\section*{Question}

I treat a gold atom with a four-component self-consistent field. To keep the orbitals out of the negative-energy continuum, I build the projector once, from the Dirac Hamiltonian of a screened atomic potential, and never update it. How far does the converged energy lie from the full Dirac--Hartree--Fock (DHF) energy, and on which side? Is the difference the virtual-pair energy of order $\alpha^3Z^3$?

\section*{Answer}

It is not the virtual-pair energy. The frozen-projector energy lies \emph{below} full DHF, by a one-body term that depends on how far the projector's potential differs from the self-consistent field. For a local difference potential the shift begins at order $\alpha^4$.

\textbf{Conventions.} Hartree atomic units are used, with $c=1/\alpha$. The electron interaction is the Coulomb interaction. Orbital energies are counted from $+c^2$, so the negative continuum lies near and below $-2c^2$. Write
\begin{equation}
D=E_{\mathrm{frozen}}-E_{\mathrm{DHF}} .
\end{equation}
All results are leading terms in $1/c$. For gold they are evaluated at $Z=79$, with nonrelativistic hydrogenic $1s$ orbitals for the K shell.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. Its integral is correct, but its answer to the question is not.}

The frozen projector excludes negative-energy states, so compute the energy of virtual pairs. For an instantaneous interaction $V=1/r_{12}$, the two-electron equation with pairs is
\begin{equation}
(E-h_1-h_2)\Psi=(\Lambda_{++}-\Lambda_{--})V\Psi .
\end{equation}
In second order the doubly negative component contributes
\begin{equation}
E_{\mathrm{pair}}=-\Big\langle V\,\frac{\Lambda_{--}}{E-h_1-h_2}\,V\Big\rangle .
\end{equation}
The intermediate momenta are of order $c$, so the K electrons may be taken at rest and the projectors as free. With $E_k=\sqrt{c^4+c^2k^2}$, each electron contributes the weight $(1-c^2/E_k)/2$, and the energy gap is $2c^2+2E_k$. Hence
\begin{equation}
E_{\mathrm{pair}}=-\langle\delta(\mathbf r_{12})\rangle
\int\!\frac{d^3k}{(2\pi)^3}\Big(\frac{4\pi}{k^2}\Big)^2
\frac{\big[\tfrac12(1-c^2/E_k)\big]^2}{2c^2+2E_k}.
\end{equation}
Put $k=c\sinh\theta$. The integral becomes
\begin{equation}
\frac1{c^3}\int_0^\infty\!\frac{\cosh\theta-1}{\cosh\theta\,(\cosh\theta+1)^2}\,d\theta
=\frac1{c^3}\Big(\frac53-\frac{\pi}{2}\Big).
\end{equation}
For a hydrogenic K pair $\langle\delta(\mathbf r_{12})\rangle=Z^3/(8\pi)$, so
\begin{equation}
E_{\mathrm{pair}}=-\Big(\frac53-\frac{\pi}{2}\Big)\frac{(Z\alpha)^3}{8\pi}.
\end{equation}
Full DHF admits negative-energy components and the frozen calculation does not, so the attempt concludes
\begin{equation}
D_{\mathrm{wrong}}=-E_{\mathrm{pair}}
=+\Big(\frac53-\frac{\pi}{2}\Big)\frac{(Z\alpha)^3}{8\pi}.
\label{wrong}
\end{equation}
For gold this would put the frozen energy 19.9 meV \emph{above} full DHF.

\subsection*{The symptom}

Equation \eqref{wrong} contains no reference potential. Now build the projector from the converged DHF Fock operator itself. The occupied DHF orbitals are positive-energy eigenstates of that operator, so the projector admits them unchanged. They solve the frozen problem too, and $D$ must be zero. Equation \eqref{wrong} still returns 19.9 meV.

\subsection*{The faulty line}

The faulty line is $D_{\mathrm{wrong}}=-E_{\mathrm{pair}}$. The pair energy comes from \emph{double} excitations, in which $1/r_{12}$ sends two electrons into negative-energy states together. That is correlation. Both energies in $D$ belong to single determinants, so neither contains it. What distinguishes the two determinants is a rotation of each occupied orbital, driven by the one-body Fock operator.

\subsection*{The mended derivation}

\textbf{Step 1: release the projector.} Let $i$ label the occupied orbitals of the converged frozen calculation, $p$ the negative-energy states that the projector excludes, and $F$ the Fock operator built from the orbitals $i$. Choose both sets so that $F$ is diagonal within each. Convergence makes $F$ vanish between $i$ and the positive-energy virtual orbitals, but it leaves $F_{pi}$ free. Admit a small amplitude $t_{pi}$ of $p$ in orbital $i$ and restore orthonormality. Then
\begin{equation}
E(t)=E_{\mathrm{frozen}}+\sum_{i,p}\big(t_{pi}^*F_{pi}+t_{pi}F_{pi}^*\big)
-\sum_{i,p}(\varepsilon_i-\varepsilon_p)|t_{pi}|^2+\dots
\label{expand}
\end{equation}
The quadratic term is negative because $\varepsilon_p$ lies below $\varepsilon_i$. Full DHF is therefore a \emph{maximum} along these rotations. The stationary amplitude is $t_{pi}=F_{pi}/(\varepsilon_i-\varepsilon_p)$. With $\varepsilon_i-\varepsilon_p=2c^2+O(1)$,
\begin{equation}
D=-\sum_{i,p}\frac{|F_{pi}|^2}{2c^2}.
\label{general}
\end{equation}
Step 2 gives $F_{pi}=O(c^{-1})$, hence $t_{pi}=O(c^{-3})$ and $D=O(c^{-4})$. The two-electron terms quadratic in $t_{pi}$, omitted from \eqref{expand}, are then $O(c^{-6})$. The response of the positive-energy orbitals is driven by terms of order $c^{-4}$ and changes the energy at $O(c^{-8})$.

\textbf{Step 2: insert a local difference potential.} Let $h_{\mathrm{ref}}$ be the Hamiltonian that defines the projector, and suppose that $F=h_{\mathrm{ref}}+u(\mathbf r)$ when it acts on the occupied orbitals. Since $h_{\mathrm{ref}}$ does not connect its own positive and negative subspaces, $F_{pi}=\langle p|u|i\rangle$. To leading order the states are
\begin{equation}
|i\rangle=\begin{pmatrix}\phi_i\\ X\phi_i\end{pmatrix},\qquad
|p\rangle=\begin{pmatrix}-X\chi_p\\ \chi_p\end{pmatrix},\qquad
X=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}.
\end{equation}
The upper and lower components combine into a commutator:
\begin{equation}
F_{pi}=\langle\chi_p|uX-Xu|\phi_i\rangle
=\frac{i}{2c}\langle\chi_p|\boldsymbol\sigma\cdot\nabla u|\phi_i\rangle .
\end{equation}
A constant $u$ thus has no effect. Summing over the complete set $\chi_p$ and using $(\boldsymbol\sigma\cdot\nabla u)^2=|\nabla u|^2$ gives
\begin{equation}
\sum_p|F_{pi}|^2=\frac{\langle\phi_i|\,|\nabla u|^2\,|\phi_i\rangle}{4c^2},
\end{equation}
and therefore
\begin{equation}
\boxed{\,D=-\frac{1}{8c^4}\sum_i\langle\phi_i|\,|\nabla u|^2\,|\phi_i\rangle\,}
\label{result}
\end{equation}
provided that the expectation values are finite. The shift vanishes for $u=0$, as the symptom requires.

\textbf{A check of sign and factor.} Take one electron in one dimension, with a free-particle projector, $u=\cos x$, an assumed light speed $c=30$ and integer wave numbers from $-10$ to $10$. Diagonalise the Dirac matrix
\begin{equation}
\begin{pmatrix}u&cp\\ cp&u-2c^2\end{pmatrix}
\end{equation}
once in full and once within the free positive-energy states. The lowest positive-energy level of the restricted problem lies below that of the full one by 5.22 × 10⁻⁸ hartree. The one-dimensional form of \eqref{result}, $\langle\sin^2x\rangle/(8c^4)$, gives 5.23 × 10⁻⁸ hartree. The two agree to within one percent.

\subsection*{The K shell of gold}

The potential at $r$ due to one hydrogenic $1s$ electron is
\begin{equation}
J(r)=\frac1r-e^{-2Zr}\Big(Z+\frac1r\Big).
\end{equation}
As a model of screened atomic projectors, let the reference potential reproduce the field on the K electrons except for a fraction $\lambda$ of $J$, so that $u=\lambda J$. The value $\lambda=0.1$ is assumed. The shift below is that of this model and counts the K pair alone.

With $x=Zr$,
\begin{equation}
J'(r)=-\frac{Z^2}{x^2}\Big[1-e^{-2x}(1+2x+2x^2)\Big],
\end{equation}
and the $1s$ average is
\begin{equation}
\langle J'^2\rangle=4Z^4\int_0^\infty\frac{e^{-2x}}{x^2}
\Big[1-e^{-2x}(1+2x+2x^2)\Big]^2dx .
\end{equation}
Expand the square. The terms in $x^{-2}$ and $x^{-1}$ together integrate to $-2\ln(4/3)$. The remaining powers give $\frac13+\frac29+\frac1{27}=\frac{16}{27}$. Hence
\begin{equation}
\langle J'^2\rangle=gZ^4,\qquad g=\frac{64}{27}-8\ln\frac43 ,
\end{equation}
with $g=0.0689$. Two electrons in \eqref{result} yield
\begin{equation}
D=-\frac{\lambda^2g}{4}(Z\alpha)^4 .
\label{kshell}
\end{equation}
Setting $\lambda=1$ describes a two-electron ion with bare-nucleus projectors: each electron then feels the full repulsion $J$ of its partner as the difference potential. This is the $\alpha^4Z^4$ scaling in hartree. At $Z=79$ the lowering would be 51.8 meV.

\subsection*{Size of the error}

For the screened projectors of the model:

\begin{center}
\begin{tabular}{lll}
 & Position of frozen energy & Distance from DHF \\ \hline
Wrong attempt, \eqref{wrong} & above & 19.9 meV \\
Mended result, \eqref{kshell} & below & 0.518 meV
\end{tabular}
\end{center}

The wrong answer misses the mended one by 20.4 meV. It has the wrong sign, and its magnitude is too large by a factor of 38.4.

Magnitude alone does not tell the two effects apart. Equating the absolute values of \eqref{wrong} and \eqref{kshell} gives
\begin{equation}
\lambda_*^2=\frac{5/3-\pi/2}{2\pi g\,Z\alpha},
\end{equation}
or $\lambda_*=0.620$ for gold. There the magnitudes coincide while the signs remain opposite. The test that separates them is to change the projector's potential: $D$ in \eqref{kshell} varies as $\lambda^2$, while $E_{\mathrm{pair}}$ stays fixed.

The wrong $D$ of \eqref{wrong} and the mended $D$ of \eqref{kshell} are compared in the plot as functions of $\lambda$, for the K pair at fixed $Z=79$. The wrong value stays at the same height above full DHF for every $\lambda$, whereas the mended one starts from zero and falls ever more steeply below it. At $\lambda_*=0.620$ the two lie equally far from full DHF, on opposite sides.

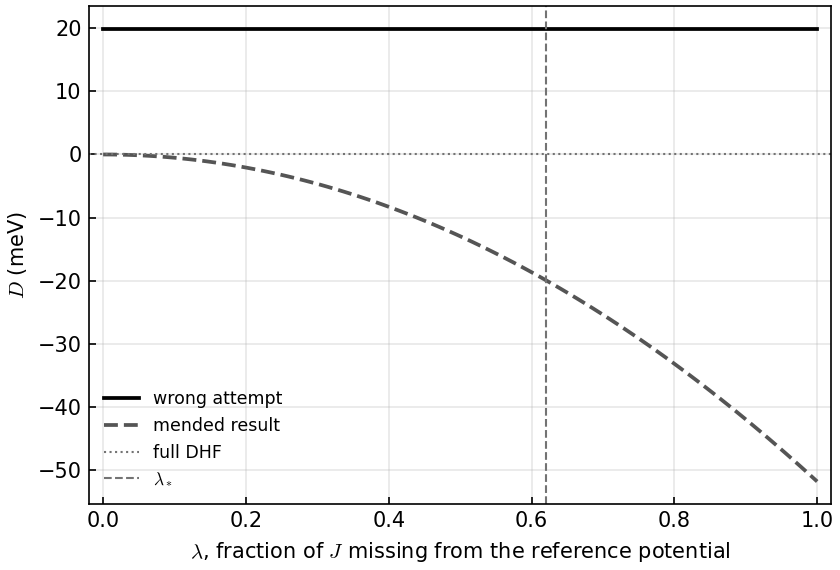

